# Cut width and placement tolerance on a line grating

A cut is an opening in a mask layer through which a short piece of one line of a grating is etched away. It has to sever its target line and spare the lines on either side. For lines of width $w$ and space $s$ at pitch $p=w+s$, a cut of width $c$ whose centre is displaced by $d$ from the centre of the target does both when

$$|d|\le \min\left(\frac{c-w}{2},\; s-\frac{c-w}{2}\right). \tag{1}$$

The right-hand side is largest at $c=p$, where it equals $s/2$. We derive this in a model of three lines, evaluate it for amorphous silicon mandrels at 80 nm pitch, and compare it with the statement for a grating of arbitrary widths and spaces.

## Premises and conventions

1. **Lines.** The lines are straight and parallel and have vertical walls. The coordinate $x$ runs across them, increases to the right and has its origin at the centre of the target. All widths and spaces are positive.
2. **Cut.** The opening is a rectangle with two edges parallel to the lines. Its width $c$ is measured across the lines, after transfer into the line layer. Its length along the lines is positive and does not enter.
3. **Etch.** The etch removes the line material inside the opening through its full thickness and removes nothing outside it.
4. **Success.** The target is severed if the opening covers its whole width. Another line is spared if it loses no material. A cut edge that coincides with a line edge counts as a success.
5. **Window and tolerance.** At fixed $c$, the placement window is the interval of $d$ in which the cut succeeds. Its length is $L$. The tolerance $t=L/2$ is the largest placement error, in either direction, that a cut aimed at the middle of the window survives. A negative value of $L$ or $t$ from a formula means that the window is empty.

The left and right edges of the cut lie at

$$x_L=d-\frac c2,\qquad x_R=d+\frac c2. \tag{2}$$

## The three-line model

Take three lines of width $w$ centred at $-p$, $0$ and $+p$. The target has its edges at $\pm w/2$, and the inner edges of the neighbours lie at $\pm(w/2+s)$.

The target is severed when $x_L\le -w/2$ and $x_R\ge w/2$. An opening that covers the target spares the neighbours when it stops at or before their inner edges, that is, when $x_L\ge-(w/2+s)$ and $x_R\le w/2+s$.

Define the overhang $a=(c-w)/2$, the distance by which a centred cut projects beyond each side of the target. With (2), the four conditions say that none of four clearances is negative:

$$\begin{aligned}
m_1&=-\tfrac w2-x_L=a-d &&\text{(left edge of the target)},\\
m_2&=x_R-\tfrac w2=a+d &&\text{(right edge of the target)},\\
m_3&=x_L+\tfrac w2+s=s-a+d &&\text{(left neighbour)},\\
m_4&=\tfrac w2+s-x_R=s-a-d &&\text{(right neighbour)}.
\end{aligned} \tag{3}$$

The first two combine to $|d|\le a$, the severing limit. The last two combine to $|d|\le s-a$, the sparing limit. Success requires both, so the window is $|d|\le\min(a,\,s-a)$, which is (1).

### The best width

The two limits add up to $s$ at every cut width: what a wider cut gains against the target it loses against the neighbours. For any two numbers, $\min(u,v)=\tfrac12(u+v)-\tfrac12|u-v|$. With $u=a$ and $v=s-a$ the difference is $u-v=2a-s=c-p$, so

$$t(c)=\min(a,\,s-a)=\frac{s-|c-p|}{2}. \tag{4}$$

The tolerance is zero at $c=w$, rises with slope $1/2$ up to $c=p$, and falls with slope $-1/2$ to zero at $c=w+2s$. Outside this range no placement succeeds. The maximum is

$$c_{\mathrm{opt}}=p,\qquad t_{\max}=\frac s2. \tag{5}$$

At $c=p$ and $d=0$ the cut edges lie at $\pm p/2$, in the middles of the two spaces, and all four clearances equal $s/2$. At fixed pitch the best width does not depend on how the pitch is divided between line and space. The tolerance $t_{\max}=(p-w)/2$ does depend on it, and narrowing the lines by some amount raises it by half that amount.

### Why three lines are needed

Removing a neighbour removes its condition from (3). This gives three models:

| Lines present | Conditions | Window | Length $L$ |
|---|---|---|---|
| Target alone | $m_1,m_2\ge0$ | $-a\le d\le a$ | $c-w$ |
| Target and right neighbour | $m_1,m_2,m_4\ge0$ | $-a\le d\le\min(a,s-a)$ | $\min(c-w,\,s)$ |
| Target and both neighbours | all four | $\lvert d\rvert\le\min(a,s-a)$ | $s-\lvert c-p\rvert$ |

With one line the window grows without bound as the cut widens. With two lines its length reaches $s$ at $c=p$ and stays there for every wider cut. The middle of that window moves to $d=(p-c)/2$, which puts the surplus width on the empty side. The second neighbour closes that side and makes $L$ fall for $c>p$. Three lines are therefore the smallest model in which the window has a single best width.

## Width errors and placement errors together

Measure each cut edge from the middle of the space in which it belongs:

$$e_L=x_L+\frac p2=d-\frac{c-p}{2},\qquad e_R=x_R-\frac p2=d+\frac{c-p}{2}. \tag{6}$$

A placement error moves both edges in the same direction, and a width error moves them in opposite directions. The conditions (3) become $|e_L|\le s/2$ and $|e_R|\le s/2$, a square of side $s$ in the plane of the two edge positions. Since $\max(|u+v|,|u-v|)=|u|+|v|$, they are equivalent to the single inequality

$$|d|+\frac{|c-p|}{2}\le\frac s2. \tag{7}$$

We call this region of the $(c,d)$ plane the process window. It is a rhombus with corners at $(w,0)$, $(p,\pm s/2)$ and $(w+2s,0)$, and on each of its four sides one clearance vanishes. The map from $(d,c)$ to $(e_L,e_R)$ has determinant 1, so the rhombus has the area $s^2$ of the square.

Now aim a cut of nominal width $c_0$ at $d=0$. Let its errors obey $|d|\le D$ and $|c-c_0|\le\Delta$, with every combination allowed. The largest value of the left side of (7) is then $D+(|c_0-p|+\Delta)/2$. All of these cuts succeed when

$$|c_0-p|\le s-2D-\Delta. \tag{8}$$

A nominal width that satisfies (8) exists when $s\ge2D+\Delta$. At $c_0=p$ the smallest clearance left in the worst case is the reserve $s/2-D-\Delta/2$.

## Numbers for mandrels at 80 nm pitch

A mandrel is a sacrificial line whose sidewalls later carry spacers. We take amorphous silicon mandrels at a pitch of 80 nm with an assumed width of 20 nm, which leaves a space of 60.0 nm. Under premise 3 no material property enters, and the numbers below belong to the model.

The cut is printed by a model immersion scanner with an assumed wavelength $\lambda$ of 193 nm and an assumed numerical aperture $\mathrm{NA}$ of 1.35. We take the narrowest nominal cut that it can deliver to be

$$c_{\min}=k_1\frac{\lambda}{\mathrm{NA}}, \tag{9}$$

with an assumed factor $k_1$ of 0.35. This gives 50.0 nm.

By (5) the best cut is 80 nm wide, which is above $c_{\min}$, and its tolerance is 30.0 nm. The window closes at widths of 20 nm and 140 nm. Between them, (4) gives the following values, all in nm:

| Width $c$ | Severing limit $a$ | Sparing limit $s-a$ | Tolerance $t$ | Set by |
|---|---|---|---|---|
| 40.0 | 10.0 | 50.0 | 10.0 | target |
| 60.0 | 20.0 | 40.0 | 20.0 | target |
| 80.0 | 30.0 | 30.0 | 30.0 | both |
| 100.0 | 40.0 | 20.0 | 20.0 | neighbours |
| 120.0 | 50.0 | 10.0 | 10.0 | neighbours |

Widths equally far below and above the pitch have the same tolerance but fail in different ways. Displace three cuts to the right by 25 nm. Their clearances (3), in nm, are:

| Width $c$ | $m_1$ | $m_2$ | $m_3$ | $m_4$ |
|---|---|---|---|---|
| 60.0 | -5.0 | 45.0 | 65.0 | 15.0 |
| 80.0 | 5.0 | 55.0 | 55.0 | 5.0 |
| 100.0 | 15.0 | 65.0 | 45.0 | -5.0 |

The narrow cut has $m_1<0$ and leaves a strip 5.0 nm wide along the left side of the target, so the mandrel stays connected. The wide cut has $m_4<0$: it severs the target and takes 5.0 nm from the right neighbour. The cut with $c=p$ succeeds.

For the error budget we assume a placement bound $D$ of 6 nm and a width bound $\Delta$ of 4 nm. Inequality (8) then admits nominal widths from 36.0 nm to 124.0 nm, and the scanner raises the lower end to 50.0 nm. At $c_0=p$ the reserve is 22.0 nm.

## Random errors

First let the width be fixed and the placement be random. By (4) the window at any width lies inside the window at $c=p$. The choice $c=p$ therefore maximises the probability of success for any distribution of $d$.

Next let the width fluctuate too. In place of the bounds $D$ and $\Delta$, assume that the two cut edges have independent Gaussian errors with the same standard deviation $\sigma$. For a nominal width $c_0=p+b$ aimed at $d=0$, the offsets $e_R$ and $e_L$ have means $+b/2$ and $-b/2$. Each edge then falls outside its space with probability

$$q(b)=\frac12\operatorname{erfc}\left(\frac{s-b}{2\sqrt2\,\sigma}\right)+\frac12\operatorname{erfc}\left(\frac{s+b}{2\sqrt2\,\sigma}\right), \tag{10}$$

where erfc is the complementary error function. The cut succeeds when both edges lie inside their spaces, so it fails with probability $P=1-(1-q)^2=q(2-q)$. Differentiating (10) gives

$$\frac{dq}{db}=\frac{1}{\sqrt{2\pi}\,\sigma}\exp\left(-\frac{s^2+b^2}{8\sigma^2}\right)\sinh\left(\frac{sb}{4\sigma^2}\right). \tag{11}$$

This derivative has the sign of $b$, and $P$ increases with $q$ for $0\le q<1$. The failure probability thus has its minimum at $b=0$, again at $c_0=p$.

With an assumed $\sigma$ of 4 nm, the model mandrel cut fails with probability 1.3 × 10⁻¹³ at $c_0=p$. The probability rises to 5.7 × 10⁻⁷ at a nominal width of 60 nm or 100 nm, and to 0.012 at 40 nm or 120 nm.

## The general statement

Keep premises 1 to 5, but allow any number of lines with any widths and spaces. Let the target be a block of $n$ consecutive lines, all of which are to be severed. The block extends from $-W/2$ to $W/2$. A space $s_L$ separates it from the next line on the left, and a space $s_R$ from the next line on the right.

The opening is a single interval in $x$. If it covers the outer edges of the block, it covers every line inside the block. If it also stops at or before the two nearest neighbours, it spares every line beyond them. Success is therefore equivalent to

$$-\frac W2-s_L\le x_L\le-\frac W2,\qquad \frac W2\le x_R\le\frac W2+s_R. \tag{12}$$

These are again four conditions, set by four line edges. They form a rectangle of area $s_Ls_R$ in the plane of the edge positions. With the overhang $A=(c-W)/2$ and with (2), they read $A-s_L\le d\le A$ and $-A\le d\le s_R-A$. The window is the intersection of these two intervals:

$$\max(-A,\;A-s_L)\le d\le\min(A,\;s_R-A). \tag{13}$$

Its length is the smallest of the four differences between an upper bound and a lower bound:

$$L(c)=\min\left(c-W,\;s_L,\;s_R,\;W+s_L+s_R-c\right). \tag{14}$$

Write $s_<$ for the smaller and $s_>$ for the larger of the two spaces. By (14), $L$ cannot exceed $s_<$. It reaches this value when the first and the last entry are both at least $s_<$, so

$$t_{\max}=\frac{s_<}{2}\qquad\text{for}\qquad W+s_<\le c\le W+s_>. \tag{15}$$

The middle of this range of best widths, and the middle of the placement window at that width, are

$$c^*=W+\frac{s_L+s_R}{2},\qquad d^*=\frac{s_R-s_L}{4}. \tag{16}$$

This choice puts each cut edge in the middle of its space.

On a uniform grating $s_L=s_R=s$ and $W=nw+(n-1)s=np-s$. Equation (14) then becomes

$$L(c)=s-|c-np|. \tag{17}$$

For $n=1$ this is twice the tolerance (4). The three-line model thus gives the window of a uniform grating of any size with no correction from the more distant lines. For $n>1$, inequalities (7) and (8) hold with $p$ replaced by $np$.

| Quantity | Three-line model | $n$ lines, uniform grating | General block |
|---|---|---|---|
| Narrowest cut that can succeed | $w$ | $np-s$ | $W$ |
| Widest cut that can succeed | $w+2s$ | $np+s$ | $W+s_L+s_R$ |
| Best width | $p$ | $np$ | $W+s_<$ to $W+s_>$ |
| Largest tolerance | $s/2$ | $s/2$ | $s_</2$ |
| Area of the process window | $s^2$ | $s^2$ | $s_Ls_R$ |

The width of the block shifts the best cut width and leaves the largest tolerance unchanged. Unequal spaces flatten the peak of (4) into a plateau of width $s_>-s_<$, whose height is set by the narrower space.

## Cutting the spacers of the same mandrels

Let both sidewalls of each uncut mandrel carry a spacer of thickness $\tau$, assumed to be 20 nm. The mandrels are removed, and the cut is now made in the spacer lines. Allow all mandrels a common width error $\eta$, with their centres unchanged. The spaces then alternate between a core space, where a mandrel stood, and a gap space:

$$s_{\mathrm{core}}=w+\eta,\qquad s_{\mathrm{gap}}=p-w-\eta-2\tau. \tag{18}$$

### Equal spaces

For $\eta=0$ our values make both spaces 20.0 nm wide. The spacers form a uniform grating of pitch $p/2$, and the three-line model applies. The best cut of one spacer is 40.0 nm wide and has a tolerance of 10.0 nm, one third of the mandrel value.

With the same error bounds, (8) admits nominal widths from 36.0 nm to 44.0 nm. This whole range lies below $c_{\min}$. At $c=c_{\min}$, (4) gives a tolerance of 4.98 nm, which is less than $D$. The model scanner therefore meets the assumed budget for one mandrel and misses it for one spacer.

For a block of two spacers, (17) gives a best width of 80 nm. This cut is wider than $c_{\min}$ and meets the budget with a reserve of 2.0 nm.

### Unequal spaces

Now assume a mandrel width error $\eta$ of 4 nm. The core space becomes 24.0 nm and the gap space 16.0 nm. Take as target the spacer on the right wall of a mandrel, so that $W=\tau$, $s_L=s_{\mathrm{core}}$ and $s_R=s_{\mathrm{gap}}$. By (15), every width from 36.0 nm to 44.0 nm gives the largest tolerance, 8.0 nm. By (16), the middle of this range is $c^*=\tau+(p-2\tau)/2=p/2$, and the cut is best aimed at a displacement $d^*$ of -2.0 nm from the centre of the spacer.

That centre lies a distance $(w+\eta+\tau)/2$ from the centre of the mandrel. Measured from the mandrel centre, the best position of the cut is therefore

$$\frac{w+\eta+\tau}{2}+\frac{p-2(w+\eta+\tau)}{4}=\frac p4. \tag{19}$$

Neither this position nor $c^*$ depends on $\eta$, as long as both spaces in (18) stay positive. The cut (16) extends from the centre of a mandrel to the point midway between that mandrel and the next. For our grating, whose spaces are equal at $\eta=0$, a mandrel width error leaves this cut unchanged and lowers its tolerance by $|\eta|/2$.

The plot below shows the tolerance $t=L/2$ from (14) against the cut width for the mandrel and the spacer targets at $p$ = 80 nm, $w$ = 20 nm and $\tau$ = 20 nm, with an empty window drawn as zero. Equal spaces give a triangle of height 30.0 nm for the mandrel and 10.0 nm for one or two spacers, and the width error $\eta$ of 4 nm flattens the peak for one spacer into a plateau at 8.0 nm. The mandrel and the pair of spacers peak at $c=p$, above $c_{\min}$, whereas the tolerance for one spacer has already fallen below the placement bound $D$ at $c_{\min}$.

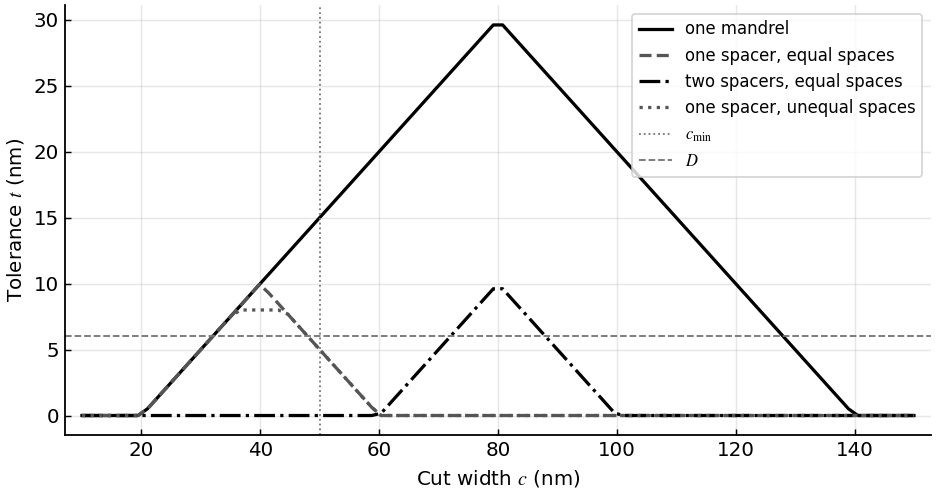

